# Gate resistance and $f_\text{max}$: a five-element model

A gate resistance $R_g$ in series with an otherwise simple transistor sets a frequency above which the device cannot deliver net power:

$$f_\text{max}=\frac{f_T}{2\sqrt{R_g\,(g_{ds}+2\pi f_T C_{gd})}}$$

The network below gives this formula without approximation.

## Model and conventions

The source is grounded. $R_g$ connects the gate terminal to an internal gate node with voltage $V_g$. From that node, $C_{gs}$ goes to the source and $C_{gd}$ to the drain. The drain, at $V_d$, carries a controlled current $g_mV_g$ and a conductance $g_{ds}$ to the source. There are no other elements, and all five values are positive and independent of frequency.

Phasors are peak values with time factor $e^{j\omega t}$, where $\omega=2\pi f$. Terminal currents count as positive into the device. Let $C=C_{gs}+C_{gd}$.

With the drain shorted, the current gain is $(g_m-j\omega C_{gd})/(j\omega C)$. Its magnitude approaches $g_m/(\omega C)$ at low frequency. We define $f_T$ as the frequency where this asymptote equals 1:

$$\omega_T=2\pi f_T=\frac{g_m}{C}$$

We define $f_\text{max}$ as the frequency above which the device absorbs net power for every nonzero pair of terminal voltages. A steady sinusoidal oscillation in a passive network with loss needs a device that delivers power, so it cannot occur above $f_\text{max}$.

## Closed-form solution

The phasor of the gate charge is $Q=CV_g-C_{gd}V_d$, and the gate current is $j\omega Q$. The capacitors absorb no average power. The average absorbed power $P$ therefore comes from $R_g$, $g_{ds}$ and the controlled source:

$$2P=R_g\omega^2|Q|^2+g_{ds}|V_d|^2+g_m\,\mathrm{Re}(V_d^*V_g)$$

Insert $V_g=(Q+C_{gd}V_d)/C$:

$$2P=R_g\omega^2|Q|^2+g_o|V_d|^2+\omega_T\,\mathrm{Re}(V_d^*Q),\qquad g_o=g_{ds}+\omega_TC_{gd}$$

For given magnitudes, $P$ is least when $Q$ and $V_d$ are in antiphase. Completing the square then gives

$$2P=R_g\omega^2\left(|Q|-\frac{\omega_T|V_d|}{2R_g\omega^2}\right)^2+\left(g_o-\frac{\omega_T^2}{4R_g\omega^2}\right)|V_d|^2$$

Negative $P$ is possible if and only if the last bracket is negative. Its zero is at $\omega=\omega_T/(2\sqrt{R_gg_o})$, which is the formula at the top.

**Meaning of $g_o$.** Leave the gate terminal open, so that $Q=0$. The capacitors then divide the drain voltage to $V_g=V_dC_{gd}/C$, and the controlled source adds $g_mC_{gd}/C=\omega_TC_{gd}$ to the output conductance. This holds at every frequency.

## Numbers for one finger

Take a model n-MOSFET with gate length $L=$ 65 nm and finger width $W_f=$ 2 µm. The assumed values per finger are $g_m=$ 2 mS, $g_{ds}=$ 0.2 mS, $C_{gs}=$ 1.4 fF and $C_{gd}=$ 0.6 fF. The assumed gate sheet resistance is $R_\square=$ 10 Ω per square.

The gate is contacted at one end, and its current $I_g$ is taken to leave uniformly along the finger. At distance $y$ from the contact the current is $I_g(1-y/W_f)$. The lumped resistor with the same dissipation is

$$R_g=\frac{R_\square}{L}\int_0^{W_f}\left(1-\frac{y}{W_f}\right)^2dy=\frac{R_\square W_f}{3L}$$

| Quantity | Value |
|---|---|
| $R_g$ | 103 Ω |
| $f_T$ | 159 GHz |
| $g_o$ | 0.800 mS |
| $f_\text{max}$ | 278 GHz |
| $f_\text{max}$ with $\omega_TC_{gd}$ left out of $g_o$ | 556 GHz |
| Input corner $1/(2\pi R_gC)$ | 776 GHz |

Here $f_\text{max}$ lies below the input corner. The formula still applies, because the derivation sets no condition on $\omega R_gC$.

## Comparison with the general two-port criterion

For a linear two-port with admittance matrix $Y$, Mason's unilateral gain is

$$U=\frac{|Y_{21}-Y_{12}|^2}{4\Delta},\qquad \Delta=\mathrm{Re}Y_{11}\mathrm{Re}Y_{22}-\mathrm{Re}Y_{12}\mathrm{Re}Y_{21}$$

The absorbed power is governed by the Hermitian part $H=(Y+Y^\dagger)/2$, whose determinant is $\Delta(1-U)$. When $\Delta$ and $\mathrm{Re}Y_{11}$ are positive, the boundary of net power delivery is therefore $U=1$.

Eliminating the internal gate node, with $D=1+j\omega R_gC$, gives

$$Y_{11}=\frac{j\omega C}{D},\quad Y_{12}=-\frac{j\omega C_{gd}}{D},\quad Y_{21}=\frac{g_m-j\omega C_{gd}}{D}$$

$$Y_{22}=g_{ds}+j\omega C_{gd}+\frac{j\omega R_gC_{gd}(g_m-j\omega C_{gd})}{D}$$

Hence $|Y_{21}-Y_{12}|^2=g_m^2/|D|^2$ and $\Delta=\omega^2R_gC^2g_o/|D|^2$. The factor $|D|^2$ cancels:

$$U=\frac{\omega_T^2}{4\omega^2R_gg_o}=\left(\frac{f_\text{max}}{f}\right)^2$$

Solving $U=1$ numerically from the four complex admittances gives 278 GHz, in agreement with the closed form.

The current gain falls below 1 just above $f_T$, while $U$ stays above 1 up to $f_\text{max}$, so between these crossings the finger can still deliver net power. The plot shows $U$ and the squared magnitude of the current gain with the drain shorted against frequency, for the finger above with $W_f=$ 2 µm and $R_g=$ 103 Ω.

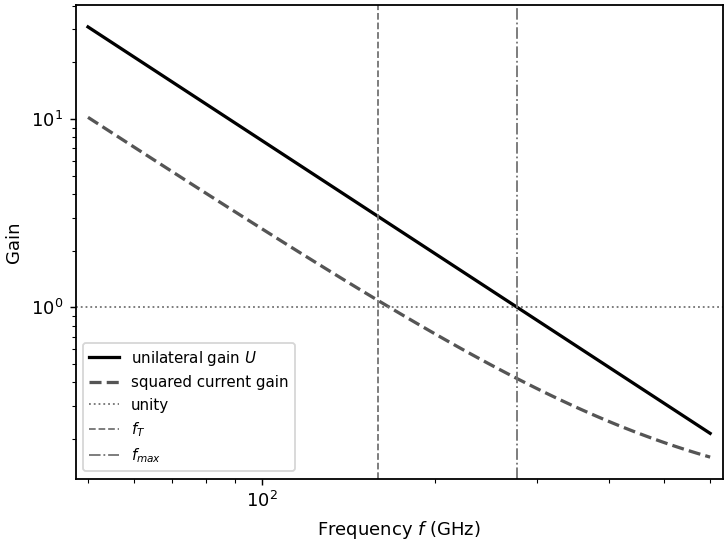

## Consequence for layout

Connect $n$ identical fingers in parallel. $R_g$ falls by $n$ and $g_o$ rises by $n$, so $f_\text{max}$ stays the same.

Now change $W_f$, with $g_m$, $g_{ds}$ and both capacitances proportional to it. Then $f_T$ is fixed while $R_g$ and $g_o$ each scale as $W_f$, so $f_\text{max}\propto1/W_f$. Halving the finger width in this model raises $f_\text{max}$ to 556 GHz.